\section{Meniscus lift at shoulder turnover}

\subsection{Premises and conventions}

A crystal is pulled upwards from a melt whose free surface stays at a fixed height. The edge where solid, melt and gas meet lies a height $h$ above this surface. Three angles are used:
\begin{itemize}
\item $\beta$ is the angle of the crystal wall from the vertical, positive when the crystal widens downwards. A straight body has $\beta=0$.
\item $\alpha$ is the angle of the melt surface from the vertical at the edge, positive when the meniscus widens downwards.
\item $\alpha_0>0$ is the growth angle, by which the melt surface is turned outwards from the downward continuation of the crystal wall. It is taken as constant.
\end{itemize}
The angles satisfy $\beta\ge 0$ and $\alpha_0+\beta<\pi/2$. The meniscus is hydrostatic, the gas pressure is uniform, and the crystal is wide enough for the curvature around its circumference to be dropped.

Let $\varphi$ be the downward slope angle of the meniscus from the horizontal, $z$ the height above the free surface and $s$ the arc length measured outwards from the edge. With surface tension $\gamma$, melt density $\rho$ and gravitational acceleration $g$, the Young--Laplace equation and the geometry give
\begin{equation}
-\gamma\,\frac{d\varphi}{ds}=\rho g z,\qquad \frac{dz}{ds}=-\sin\varphi .
\end{equation}
Division of the first relation by the second gives $\gamma\sin\varphi\,d\varphi=\rho g z\,dz$. Integration from the flat surface, where $\varphi=0$ and $z=0$, to the edge, where $\varphi=\pi/2-\alpha$ and $z=h$, yields
\begin{equation}
h=a\sqrt{1-\sin\alpha},\qquad a=\sqrt{\frac{2\gamma}{\rho g}} .
\label{eq:height}
\end{equation}

The numerical case is a model of a silicon crystal with a body diameter of 200 mm and a shoulder at $\beta=45^\circ$. Its melt has an assumed surface tension of 0.75 N/m, an assumed density of 2500 kg/m$^3$ and an assumed growth angle of $11^\circ$. With $g=9.81$ m/s$^2$, the capillary length is $a=7.82$ mm, which is 0.0782 of the body radius. The lengths and angles calculated below belong to this model.

\subsection{A wrong attempt}

\textbf{This attempt is wrong.} On the straight body the wall is vertical, so the melt surface stands at the growth angle, $\alpha=\alpha_0$. On the shoulder the melt surface continues the wall, so
\begin{equation}
\alpha_{\mathrm{shoulder}}=\beta \qquad\text{(wrong)} .
\label{eq:slip}
\end{equation}
Insertion of both angles into Eq.~\eqref{eq:height} and subtraction give the lift
\begin{equation}
\Delta h_{\mathrm w}=a\left[\sqrt{1-\sin\alpha_0}-\sqrt{1-\sin\beta}\,\right]\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
For the model this is 2.80 mm.

\subsection{The symptom}

Let $\beta\to 0$. The shoulder is then already a straight body, and its turnover needs no lift. Equation~\eqref{eq:wrong} instead gives
\begin{equation}
\Delta h_{\mathrm w}\to a\left[\sqrt{1-\sin\alpha_0}-1\right]<0 ,
\end{equation}
which in the model demands that the edge be lowered by 0.786 mm to turn a straight body into a straight body.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:slip}. It makes the melt surface tangent to the shoulder wall, although the growth angle separates the two surfaces there just as it does on the body. The body was treated with the growth angle and the shoulder without it, so the two heights do not agree at $\beta=0$.

\subsection{The mended derivation}

The melt surface is turned outwards by $\alpha_0$ from a wall that is itself inclined by $\beta$. Hence
\begin{equation}
\alpha=\alpha_0+\beta .
\label{eq:angle}
\end{equation}
Equation~\eqref{eq:height} then gives the heights on the shoulder and on the body,
\begin{equation}
h_{\mathrm s}=a\sqrt{1-\sin(\alpha_0+\beta)},\qquad
h_{\mathrm b}=a\sqrt{1-\sin\alpha_0} ,
\end{equation}
and their difference is the required lift,
\begin{equation}
\Delta h=a\left[\sqrt{1-\sin\alpha_0}-\sqrt{1-\sin(\alpha_0+\beta)}\,\right] .
\label{eq:lift}
\end{equation}
It vanishes at $\beta=0$ and is positive for $\beta>0$, because the sine increases up to $\pi/2$.

Let $v_{\mathrm p}$ be the upward speed of the crystal and $v_{\mathrm g}$ the axial rate at which solid is added at the edge. Pulling raises the edge and growth lowers it, so at fixed melt level $dh/dt=v_{\mathrm p}-v_{\mathrm g}$. Integration over the turnover, from $t_1$ to $t_2$, gives
\begin{equation}
\int_{t_1}^{t_2}\left(v_{\mathrm p}-v_{\mathrm g}\right)dt=\Delta h .
\end{equation}

\subsection{The size of the error}

In the model the edge must rise from $h_{\mathrm s}=3.23$ mm to $h_{\mathrm b}=7.04$ mm, a lift of $\Delta h=3.80$ mm. The wrong attempt falls short by
\begin{equation}
\Delta h-\Delta h_{\mathrm w}=a\left[\sqrt{1-\sin\beta}-\sqrt{1-\sin(\alpha_0+\beta)}\,\right] ,
\end{equation}
which is 0.999 mm, or 26.3\% of the correct lift.

The correct lift $\Delta h$ exceeds the wrong lift $\Delta h_{\mathrm w}$ at every shoulder angle $\beta$ in the plot, which shows both for the model's capillary length $a=7.82$ mm and growth angle $\alpha_0=11^\circ$. The correct curve starts from zero at $\beta=0$, whereas the wrong one starts below zero and turns positive only when $\beta$ exceeds $\alpha_0$.

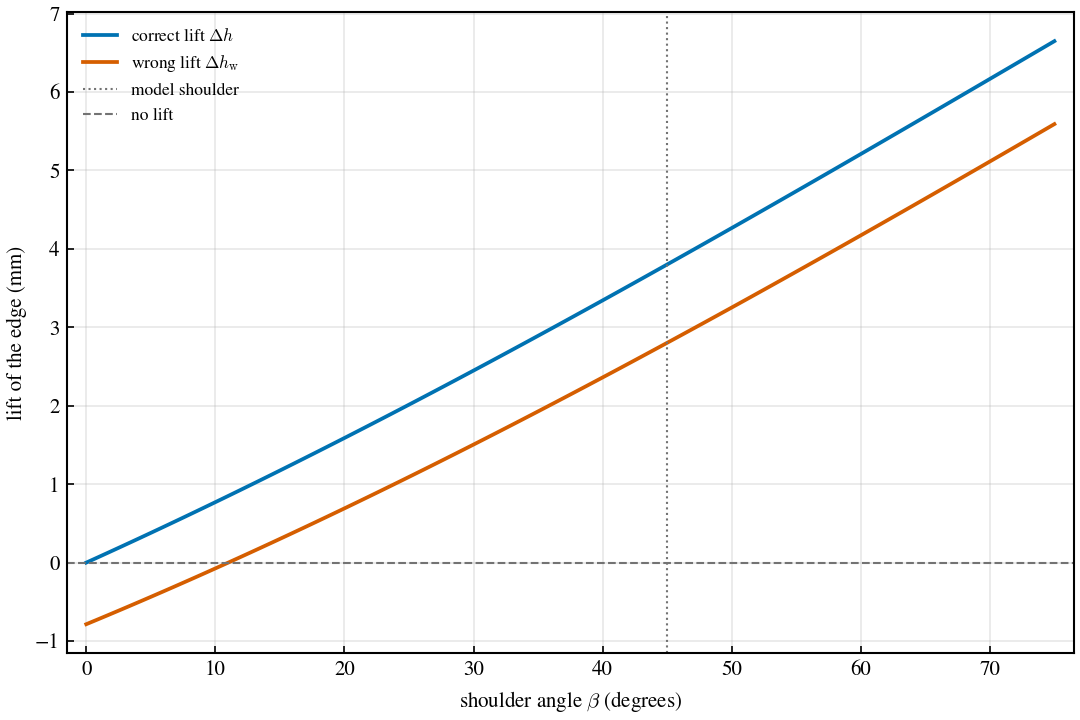

The shortfall leaves the crystal flared. If the edge starts at $h_{\mathrm s}$ and is raised by $\Delta h_{\mathrm w}$, it stops at $h_{\mathrm f}=h_{\mathrm s}+\Delta h_{\mathrm w}$. Equations~\eqref{eq:height} and~\eqref{eq:angle} then give the remaining wall angle
\begin{equation}
\beta_{\mathrm f}=\arcsin\!\left(1-\frac{h_{\mathrm f}^2}{a^2}\right)-\alpha_0 ,
\end{equation}
which is $12.8^\circ$ outwards from the vertical. The crystal is still widening when the wrong lift has been completed.